# The local Fermi liquid and the Wilson ratio of a magnetic impurity

**Conventions.** One impurity is coupled to one channel of noninteracting spin-1/2 electrons. Energies are measured from the Fermi level of the reference state, the ground state at chemical potential $\mu=0$ and field $B=0$. The density of band levels per spin, $\nu$, is proportional to the size of the system, and the limit $\nu\to\infty$ is taken before $T$, $B$ and $\mu$ go to zero. Boltzmann's constant is $k$.

Band and impurity have the same $g$ factor. The index $\sigma=\pm1$, also written $\uparrow,\downarrow$, is $+1$ for a magnetic moment along the field. The Zeeman energy is then $-\sigma h$, with $h=g\mu_BB/2$.

The impurity contribution to a quantity is its value with the impurity minus its value for the band alone. From the contributions to the heat capacity $C$, the magnetic moment $M$ and the electron number $N$ we define

$$\gamma=\frac{C_{\rm imp}}{T},\qquad \chi=\frac{\partial M_{\rm imp}}{\partial B},\qquad \chi_c=\frac{\partial N_{\rm imp}}{\partial\mu},$$

each taken at $B=0$, $\mu=0$ and in the limit $T\to0$.

## Problem 1. The strong-coupling fixed point

A half-filled chain has sites $j=0,1,\dots,L-2$ and hopping amplitude $-t$, with $t>0$. An impurity spin $\mathbf S$ of size 1/2 couples to the electron spin $\mathbf s_0$ on site 0 through $J\,\mathbf S\cdot\mathbf s_0$, with $J>0$ and spins in units of $\hbar$. Find the state of the impurity and the phase shift at the Fermi level for $J/t\to\infty$.

**Solution.** If site 0 is empty or doubly occupied, $\mathbf s_0=0$ and the exchange energy vanishes. If it holds one electron, the two spins combine to a total spin $S_{\rm tot}$, and

$$J\,\mathbf S\cdot\mathbf s_0=\frac J2\left[S_{\rm tot}(S_{\rm tot}+1)-\frac32\right].$$

This is $-3J/4$ for the singlet and $J/4$ for the triplet. The lowest state is the nondegenerate singlet, so the impurity retains no free spin.

A hop onto or off site 0 breaks the singlet and costs $3J/4$. Such hops act in second order with amplitudes of order $t^2/J$, which vanish relative to $t$ in the limit. The other electrons therefore move freely on a chain from which site 0 has been removed.

Write the standing waves, of energy $\varepsilon=-2t\cos q$, as

$$\psi_j=\sin[q(j+1)+\delta].$$

Without the impurity the wave vanishes at $j=-1$, and $\delta=0$. With site 0 removed it vanishes at $j=0$, so $\delta=\pi-q$ modulo $\pi$. At half filling the Fermi wave number is $\pi/2$. We choose the branch on which, for both spins,

$$\delta(\varepsilon=0)=\frac\pi2. \tag{1}$$

## Problem 2. Counting levels with the phase shift

From here on, adopt three premises.

- **P1.** The band is flat and wide: $\nu$ is constant, and the band edges are sent to infinity at a fixed low-energy scale of the impurity.
- **P2.** The low-lying states are those of a Fermi liquid. They are labelled by quasiparticle occupations, and the phase shift is a smooth function of the energy and of these occupations, with the value (1) in the reference state. For the Kondo model at finite $J>0$ this is Nozières' hypothesis that the fixed point of Problem 1 governs low energies.
- **P3.** To leading order, the residual interaction of the quasiparticles is a contact interaction, acting in a single orbital next to the impurity.

Express the level shifts, the level density and the impurity's electron number through $\delta_\sigma(\varepsilon)$.

**Solution.** The wave must vanish at the far end, $j=L-1$, so $qL+\delta_\sigma$ is a multiple of $\pi$. Without the impurity this gives $\nu=(L/\pi)\,dq/d\varepsilon$. For constant $\nu$, with one unperturbed level placed at $\varepsilon=0$, the condition becomes

$$\pi\nu\varepsilon+\delta_\sigma(\varepsilon)=\pi m,\qquad m\ \text{an integer}. \tag{2}$$

The level with index $m$ lies at

$$\varepsilon_{m\sigma}=\frac m\nu-\frac{\delta_\sigma}{\pi\nu}. \tag{3}$$

A positive phase shift lowers the levels, and $\delta_\sigma=\pi/2$ lowers them by half a spacing.

By (2), the smoothed number of levels below $\varepsilon$ is $\nu\varepsilon+\delta_\sigma(\varepsilon)/\pi$ plus a constant that belongs to the band. Its derivative is the level density,

$$\rho_\sigma(\varepsilon)=\nu+\frac1\pi\frac{\partial\delta_\sigma}{\partial\varepsilon}. \tag{4}$$

If the levels of spin $\sigma$ are filled up to $\mu_\sigma$, the excess over the band alone is

$$N_{{\rm imp},\sigma}=\frac{\delta_\sigma(\mu_\sigma)}{\pi}. \tag{5}$$

This is the Friedel sum rule. On the branch (1) it gives $N_{\rm imp}=1$, which counts the electron that carries the impurity spin.

## Problem 3. The phase shift near the fixed point

Let $\delta n_\sigma$ be the change in the total number of quasiparticles of spin $\sigma$ relative to the reference state. Show that to first order in $\varepsilon$ and $\delta n_\sigma$

$$\delta_\sigma(\varepsilon)=\frac\pi2+\alpha\varepsilon-\phi\,\delta n_{-\sigma}. \tag{6}$$

Find the sign of $\phi$ for a repulsion and its dependence on the size of the system.

**Solution.** By P2 the phase shift has a Taylor expansion. The coefficient of $\varepsilon$ defines $\alpha$, an inverse energy, which is the same for both spins by spin symmetry.

Let $f_\sigma$ annihilate a quasiparticle in the orbital of P3. A two-body term $f^\dagger_\sigma f^\dagger_{\sigma'}f_{\sigma'}f_\sigma$ vanishes for $\sigma=\sigma'$, because $f_\sigma^2=0$. The interaction thus couples opposite spins, and (6) has no term in $\delta n_\sigma$.

Call the effective interaction amplitude $W$, and let $w^2$ be the weight of a level near the Fermi energy in that orbital. The occupation of the orbital changes by $w^2\delta n_\sigma$. With the mean potential of the reference state absorbed into the one-particle terms, the interaction energy is

$$E_{\rm int}=Ww^4\,\delta n_\uparrow\,\delta n_\downarrow .$$

A quasiparticle of spin $\sigma$ is raised by $\partial E_{\rm int}/\partial(\delta n_\sigma)=Ww^4\delta n_{-\sigma}$. According to (3), this corresponds to a change of the phase shift by $-\pi\nu Ww^4\delta n_{-\sigma}$. Equation (6) follows, with

$$\phi\nu=\pi W(\nu w^2)^2 .$$

A repulsion, $W>0$, gives $\phi>0$. A normalized standing wave has $w^2\propto1/L$, while $\nu\propto L$. Hence $\phi\nu$ is independent of size, and $\phi$ itself falls as $1/\nu$. The liquid is described by the two inverse energies $\alpha$ and $\phi\nu$, which are held fixed as $\nu\to\infty$.

## Problem 4. The heat capacity

Calculate $\gamma$ from (6).

**Solution.** Equations (4) and (6) give the constant level density $\rho=\nu+\alpha/\pi$ per spin. At $\mu=0$ and $B=0$ the Fermi function $f(\varepsilon)$ differs from the zero-temperature step by an odd function of $\varepsilon$. Heating therefore creates as many particles as holes for each spin. The self-consistent solution is $\delta n_\sigma=0$, and the term in $\phi$ drops out.

The heat capacity is that of free fermions with level density $\rho$. With $x=\varepsilon/kT$,

$$C=2\rho\int\varepsilon\,\frac{\partial f}{\partial T}\,d\varepsilon
=2\rho k^2T\int_{-\infty}^{\infty}\frac{x^2\,dx}{4\cosh^2(x/2)}
=\frac{2\pi^2}{3}\rho k^2T .$$

The part proportional to $\nu$ belongs to the band, $\gamma_{\rm band}=2\pi^2k^2\nu/3$. The remainder is

$$\gamma=\frac{2\pi k^2}{3}\,\alpha. \tag{7}$$

## Problem 5. The susceptibilities and the Wilson ratio

(a) Calculate $\chi$ and $\chi_c$.

(b) Evaluate the Wilson ratio

$$R=\frac{4\pi^2k^2}{3(g\mu_B)^2}\,\frac{\chi}{\gamma},$$

and find a relation among $\gamma$, $\chi$ and $\chi_c$ that contains neither $\alpha$ nor $\phi$.

**Solution.** (a) The total number of electrons of each spin, the impurity included, is conserved, and all have the same $g$. The field then acts as a spin-dependent chemical potential, $\mu_\sigma=\mu+\sigma h$, and $\varepsilon$ in (6) is the energy without the Zeeman term. At $T=0$ the band contributes $\nu\mu_\sigma$ to $\delta n_\sigma$, and the impurity contributes the change of (5):

$$\delta n_\sigma=\nu\mu_\sigma+\frac1\pi\left(\alpha\mu_\sigma-\phi\,\delta n_{-\sigma}\right).$$

The sum and the difference of these two equations give

$$\delta n_\uparrow+\delta n_\downarrow=2\mu\,\frac{\nu+\alpha/\pi}{1+\phi/\pi},\qquad
\delta n_\uparrow-\delta n_\downarrow=2h\,\frac{\nu+\alpha/\pi}{1-\phi/\pi}. \tag{8}$$

Subtract the band parts $2\mu\nu$ and $2h\nu$, and let $\nu\to\infty$ at fixed $\phi\nu$. Although $\phi$ tends to zero, it multiplies a number of band electrons proportional to $\nu$ and leaves a finite term. The impurity parts of the sum and the difference are

$$\frac{2\mu}{\pi}(\alpha-\phi\nu)\qquad\text{and}\qquad\frac{2h}{\pi}(\alpha+\phi\nu).$$

The magnetic moment is $g\mu_B/2$ times the difference. With $h=g\mu_BB/2$,

$$\chi=\frac{(g\mu_B)^2}{2\pi}(\alpha+\phi\nu),\qquad
\chi_c=\frac2\pi(\alpha-\phi\nu). \tag{9}$$

At a given $\alpha$, a repulsion raises the spin response and lowers the charge response.

(b) The band alone has $\chi_{\rm band}=(g\mu_B)^2\nu/2$. The prefactor in $R$ is thus such that $R=(\chi/\chi_{\rm band})/(\gamma/\gamma_{\rm band})$. Inserting (7) and (9),

$$R=\frac{4\pi^2}{3}\cdot\frac{\alpha+\phi\nu}{2\pi}\cdot\frac{3}{2\pi\alpha}
=1+\frac{\phi\nu}{\alpha}. \tag{10}$$

Without interaction $R=1$, whatever the value of $\alpha$.

Adding the two responses in (9) removes $\phi\nu$, and (7) removes $\alpha$:

$$\frac{4\chi}{(g\mu_B)^2}+\chi_c=\frac{4\alpha}{\pi}=\frac{6\gamma}{\pi^2k^2}. \tag{11}$$

Any two of the three coefficients determine the third.

## Problem 6. The Kondo model has R = 2

Show that in the Kondo model, under P1 to P3, the phase shift is invariant under a common shift of $\varepsilon$ and $\mu$. Deduce $\chi_c$ and $R$. Express all coefficients through the temperature $T_0$ defined by

$$\chi=\frac{(g\mu_B)^2}{4kT_0}. \tag{12}$$

**Solution.** The Kondo impurity is a spin of fixed occupation and has no level energy. In $H-\mu N$, the band energies and the chemical potential enter through the differences $m/\nu-\mu$, and the exchange couples to all levels alike. By P1 the levels are equally spaced and have no edge. Raising $\mu$ by $\eta$, a multiple of the spacing, is therefore undone by relabelling them. A quasiparticle at $\varepsilon+\eta$ above a sea filled to $\eta$ scatters as one at $\varepsilon$ above a sea filled to zero.

For $\mu=\eta$ and $h=0$, equation (8) gives $\phi\,\delta n_{-\sigma}\to\phi\nu\eta$ as $\nu\to\infty$. In terms of (6) the invariance reads

$$\frac\pi2+\alpha(\varepsilon+\eta)-\phi\nu\eta=\frac\pi2+\alpha\varepsilon ,$$

and so

$$\alpha=\phi\nu. \tag{13}$$

The interaction is fixed by the slope of the phase shift. Equations (7), (9) and (10) become

$$\gamma=\frac{2\pi k^2\alpha}{3},\qquad
\chi=\frac{(g\mu_B)^2\alpha}{\pi},\qquad
\chi_c=0,\qquad
\boxed{R=2}.$$

Half of $\chi$ comes from the added level density, which also produces $\gamma$. The other half comes from the repulsion between opposite spins, which does not enter $\gamma$. In $\chi_c$ the two parts cancel.

Comparison with (12) gives

$$\alpha=\phi\nu=\frac{\pi}{4kT_0},\qquad \gamma=\frac{\pi^2k}{6T_0}. \tag{14}$$

The exchange coupling enters these coefficients through the single scale $T_0$ and cancels from $R$.

## Problem 7. The Anderson impurity at small U

The symmetric Anderson model is

$$H=\sum_{m\sigma}\frac m\nu\,c^\dagger_{m\sigma}c_{m\sigma}
+V\sum_{m\sigma}\left(c^\dagger_{m\sigma}d_\sigma+d^\dagger_\sigma c_{m\sigma}\right)
+U\left(n_{d\uparrow}-\tfrac12\right)\left(n_{d\downarrow}-\tfrac12\right),$$

with $n_{d\sigma}=d^\dagger_\sigma d_\sigma$ and $U\ge0$. Up to a constant, the last term describes a level at $\varepsilon_d=-U/2$ with a repulsion $U$. Define $\Delta=\pi\nu V^2$, held fixed as $\nu\to\infty$, and $u=U/(\pi\Delta)$. Take P1 to P3 to hold for every finite $U$.

(a) Which of the preceding results carry over?

(b) Find $\alpha$, $\phi\nu$ and $R$ to first order in $u$.

**Solution.** (a) The particle-hole transformation $d_\sigma\to d^\dagger_\sigma$, $c_{m\sigma}\to-c^\dagger_{-m,\sigma}$ leaves $H$ unchanged. The reference state therefore has $N_{{\rm imp},\sigma}=1/2$, and (5) gives $\delta_\sigma(0)=\pi/2$, in agreement with P2. Equations (6) to (11) follow as before.

The argument for (13) does not carry over. The level $\varepsilon_d$ stays fixed when $\mu$ moves, and relabelling the band cannot undo a change of $\varepsilon_d-\mu$. The two parameters $\alpha$ and $\phi\nu$ must be found separately.

(b) To first order in $U$, an electron of spin $\sigma$ sees a level at the Hartree energy

$$E_\sigma=U\left(\langle n_{d,-\sigma}\rangle-\tfrac12\right).$$

Eliminating the band amplitudes from the one-particle eigenvalue problem, and summing symmetrically over $m$, gives

$$\varepsilon-E_\sigma=V^2\sum_m\frac{1}{\varepsilon-m/\nu}=\Delta\cot(\pi\nu\varepsilon).$$

By (2), $\cot(\pi\nu\varepsilon)=-\cot\delta_\sigma$. On the branch that vanishes for $\varepsilon\to-\infty$,

$$\delta_\sigma(\varepsilon)=\frac\pi2+\arctan\frac{\varepsilon-E_\sigma}{\Delta}. \tag{15}$$

By the Hellmann–Feynman theorem, the weight of the $d$ orbital in a level is $\partial\varepsilon_{m\sigma}/\partial E_\sigma$. From (2) and (15) this is $\delta'_\sigma/(\pi\nu+\delta'_\sigma)$, where the prime denotes $\partial/\partial\varepsilon$. Multiplying by the level density (4) leaves $\delta'_\sigma/\pi$, and integration up to $\mu_\sigma$ gives $\langle n_{d\sigma}\rangle=\delta_\sigma(\mu_\sigma)/\pi$.

Since $E_\sigma$ already carries a factor $U$, the occupation in it is taken at $U=0$. To linear order in $\mu_{-\sigma}$, and for $\nu\to\infty$,

$$\langle n_{d,-\sigma}\rangle-\frac12=\frac{\mu_{-\sigma}}{\pi\Delta}=\frac{\delta n_{-\sigma}}{\pi\nu\Delta}.$$

Expanding (15) now gives

$$\delta_\sigma=\frac\pi2+\frac\varepsilon\Delta-\frac{U}{\pi\nu\Delta^2}\,\delta n_{-\sigma}.$$

This has the form (6). To first order in $u$,

$$\alpha=\frac1\Delta,\qquad \phi\nu=\frac u\Delta,\qquad R=1+u. \tag{16}$$

## Problem 8. The Anderson impurity at any finite U

Define reduced susceptibilities, equal to 1 at $U=0$, by

$$\chi=\frac{(g\mu_B)^2}{2\pi\Delta}\,\tilde\chi_s,\qquad \chi_c=\frac{2}{\pi\Delta}\,\tilde\chi_c .$$

Take as given the Bethe-ansatz solution of the symmetric model with a flat, wide band, which for $T=0$ and $u>0$ reads

$$\tilde\chi_s=\frac{e^{\pi^2u/8}}{\sqrt{2\pi u}}\int_{-\infty}^{\infty}e^{-x^2/2u}\,\frac{\cos(\pi x/2)}{1-x^2}\,dx, \tag{17}$$

$$\tilde\chi_c=\frac{1}{\sqrt{2\pi u}}\int_{-\infty}^{\infty}\frac{e^{-(x-\pi u/2)^2/2u}}{1+x^2}\,dx. \tag{18}$$

(a) Express $\alpha$, $\phi\nu$ and $R$ through $\tilde\chi_s$ and $\tilde\chi_c$.

(b) Prove that $1<R<2$ for $0<U<\infty$.

(c) Recover (16) for $u\to0$.

(d) Recover (13) for $u\to\infty$, and find $T_0$ in that limit.

**Solution.** (a) By (9), $\alpha+\phi\nu=\tilde\chi_s/\Delta$ and $\alpha-\phi\nu=\tilde\chi_c/\Delta$. Hence

$$\alpha=\frac{\tilde\chi_s+\tilde\chi_c}{2\Delta},\qquad
\phi\nu=\frac{\tilde\chi_s-\tilde\chi_c}{2\Delta},\qquad
R=\frac{2\tilde\chi_s}{\tilde\chi_s+\tilde\chi_c}. \tag{19}$$

Through (7), the two ground-state responses also fix the low-temperature heat capacity.

(b) Equation (18) is the average of $1/(1+x^2)$ over a normalized Gaussian of mean $\pi u/2$ and variance $u$. The averaged function is positive, and less than 1 for $x\ne0$. Thus $0<\tilde\chi_c<1$.

In (17) insert the identity

$$\frac{\cos(\pi x/2)}{1-x^2}=\int_0^{\pi/2}\cos\theta\,\cos(x\theta)\,d\theta .$$

The average of $\cos(x\theta)$ over a Gaussian of mean zero and variance $u$ is $e^{-u\theta^2/2}$, so

$$\tilde\chi_s=\int_0^{\pi/2}\cos\theta\,\exp\left[\frac u2\left(\frac{\pi^2}{4}-\theta^2\right)\right]d\theta. \tag{20}$$

Inside the interval the exponential exceeds 1, and $\cos\theta$ is positive with integral 1. Thus $\tilde\chi_s>1$.

With $0<\tilde\chi_c<\tilde\chi_s$, equation (19) gives $0<\phi\nu<\alpha$, that is,

$$\boxed{1<R=1+\frac{\phi\nu}{\alpha}<2}. \tag{21}$$

The lower bound expresses a repulsive quasiparticle interaction. The upper bound expresses a positive charge susceptibility.

(c) Expand the exponential in (20), using

$$\int_0^{\pi/2}\cos\theta\left(\frac{\pi^2}{4}-\theta^2\right)d\theta=2,\qquad
\int_0^{\pi/2}\cos\theta\left(\frac{\pi^2}{4}-\theta^2\right)^2d\theta=24-2\pi^2 .$$

In (18) write $1/(1+x^2)=1-x^2+x^4-x^6/(1+x^2)$. The Gaussian moments are $\langle x^2\rangle=u+\pi^2u^2/4$, $\langle x^4\rangle=3u^2+O(u^3)$ and $\langle x^6\rangle=O(u^3)$. The two expansions are

$$\tilde\chi_{s,c}=1\pm u+\left(3-\frac{\pi^2}{4}\right)u^2+O(u^3),$$

with the upper sign for spin. Equation (19) then gives

$$\alpha\Delta=1+\left(3-\frac{\pi^2}{4}\right)u^2+O(u^3),\qquad
\phi\nu\Delta=u+O(u^3),\qquad R=1+u+O(u^3).$$

The first-order terms agree with (16), and $R$ has no term in $u^2$.

(d) Substitute $\theta=y/\sqrt u$ in (20):

$$\tilde\chi_s=\frac{e^{\pi^2u/8}}{\sqrt u}\int_0^{\pi\sqrt u/2}\cos\frac{y}{\sqrt u}\;e^{-y^2/2}\,dy .$$

By dominated convergence the integral tends to $\sqrt{\pi/2}$, so $\tilde\chi_s$ grows as $\sqrt{\pi/(2u)}\,e^{\pi^2u/8}$. Since $\tilde\chi_c<1$,

$$0<2-R=\frac{2\tilde\chi_c}{\tilde\chi_s+\tilde\chi_c}<\frac{2}{\tilde\chi_s}\longrightarrow0 .$$

Thus $\phi\nu/\alpha\to1$, which is the Kondo relation (13). The definition (12) gives, for any $U$,

$$kT_0=\frac{\pi\Delta}{2\tilde\chi_s}, \tag{22}$$

and for $u\to\infty$ this has the asymptotic form

$$kT_0\simeq\sqrt{\frac{U\Delta}{2}}\;\exp\left(-\frac{\pi U}{8\Delta}\right).$$

## Problem 9. A localized level coupled to a metal contact

(a) Tabulate the Fermi-liquid parameters of the symmetric Anderson model for $u$ = 0.25, 0.5, 1, 2 and 4.

(b) A model defect in a semiconductor channel has one spin-degenerate orbital, tunnel-coupled to a metal contact. A gate holds it at $\varepsilon_d=-U/2$. Describe it by the Hamiltonian of Problem 7, with the assumed parameters $U$ = 10 meV, $\Delta$ = 2 meV and $g$ = 2. Find $\alpha$, $\phi\nu$, $\gamma$, $\chi$, $\chi_c$, $T_0$ and $R$ for this model.

(c) Define a second temperature from the heat capacity by $T_\gamma=\pi^2k/(6\gamma)$. Relate $T_\gamma/T_0$ to $R$ and evaluate it.

**Solution.** (a) Numerical integration of (20) and (18), followed by (19), gives the following values.

| $u$ | $\tilde\chi_s$ | $\tilde\chi_c$ | $\alpha\Delta$ | $\phi\nu\Delta$ | $R$ |
|---|---|---|---|---|---|
| 0.25 | 1.287 | 0.780 | 1.034 | 0.2531 | 1.2449 |
| 0.5 | 1.661 | 0.612 | 1.137 | 0.5248 | 1.4618 |
| 1 | 2.799 | 0.382 | 1.590 | 1.209 | 1.7601 |
| 2 | 8.203 | 0.159 | 4.181 | 4.022 | 1.9620 |
| 4 | 76.92 | 0.0388 | 38.48 | 38.44 | 1.9990 |

The Wilson ratio rises from row to row and stays within the bounds (21).

How strong must the repulsion be for $R$ to approach its Kondo value? The plot shows $R$ from (18) to (20) against $u$, together with the tabulated values, the first-order result $1+u$ continued by the Kondo limit 2, and a line at the $u$ of the model defect in part (b). The full result follows $1+u$ at small $u$, bends over to $R$ = 1.76 at $u$ = 1, where the two limits meet, and has already reached 1.96 at $u$ = 2.

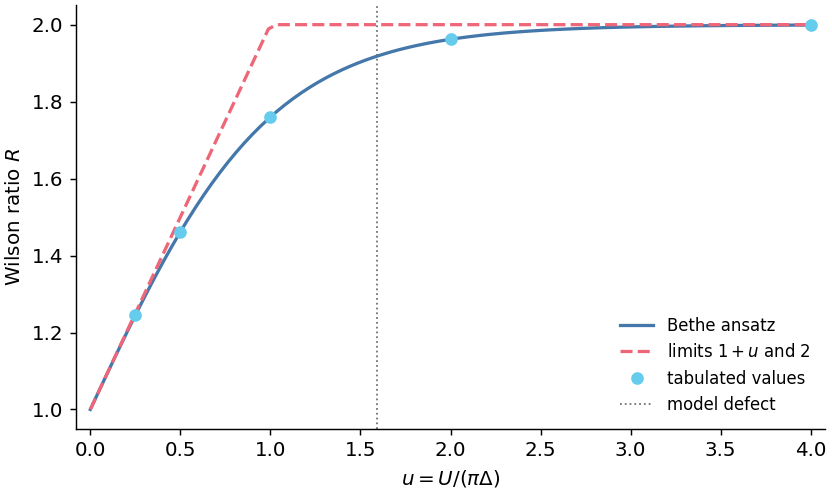

(b) The assumed parameters give $u$ = 1.59. Equations (20) and (18) yield $\tilde\chi_s$ = 5.263 and $\tilde\chi_c$ = 0.225. From (19),

$\alpha$ = 1.372 meV$^{-1}$ and $\phi\nu$ = 1.260 meV$^{-1}$.

Equations (7), (9) and (22) then give:

- the heat-capacity coefficient, $\gamma/k$ = 0.248 K$^{-1}$;
- the spin susceptibility, $\chi/\mu_B$ = 0.0970 T$^{-1}$;
- the charge susceptibility, $\chi_c$ = 0.0715 meV$^{-1}$;
- the temperature scale, $T_0$ = 6.93 K.

These values satisfy (11), and the Wilson ratio of the model is $R=1+\phi\nu/\alpha$ = 1.918.

(c) By (7), $kT_\gamma=\pi/(4\alpha)$. By (9) and (12), $kT_0=\pi/[2(\alpha+\phi\nu)]$. Therefore

$$\frac{T_\gamma}{T_0}=\frac{\alpha+\phi\nu}{2\alpha}=\frac R2
=1-\frac{\tilde\chi_c}{\tilde\chi_s+\tilde\chi_c}.$$

In the Kondo model $\chi_c=0$, and the two temperatures coincide, as in (14). At finite $U$ the impurity charge responds to the chemical potential, $\tilde\chi_c>0$, and $T_\gamma$ lies below $T_0$. For the model defect $T_\gamma$ = 6.64 K, which is 4.1 percent below $T_0$. Its Wilson ratio falls short of 2 by the same fraction.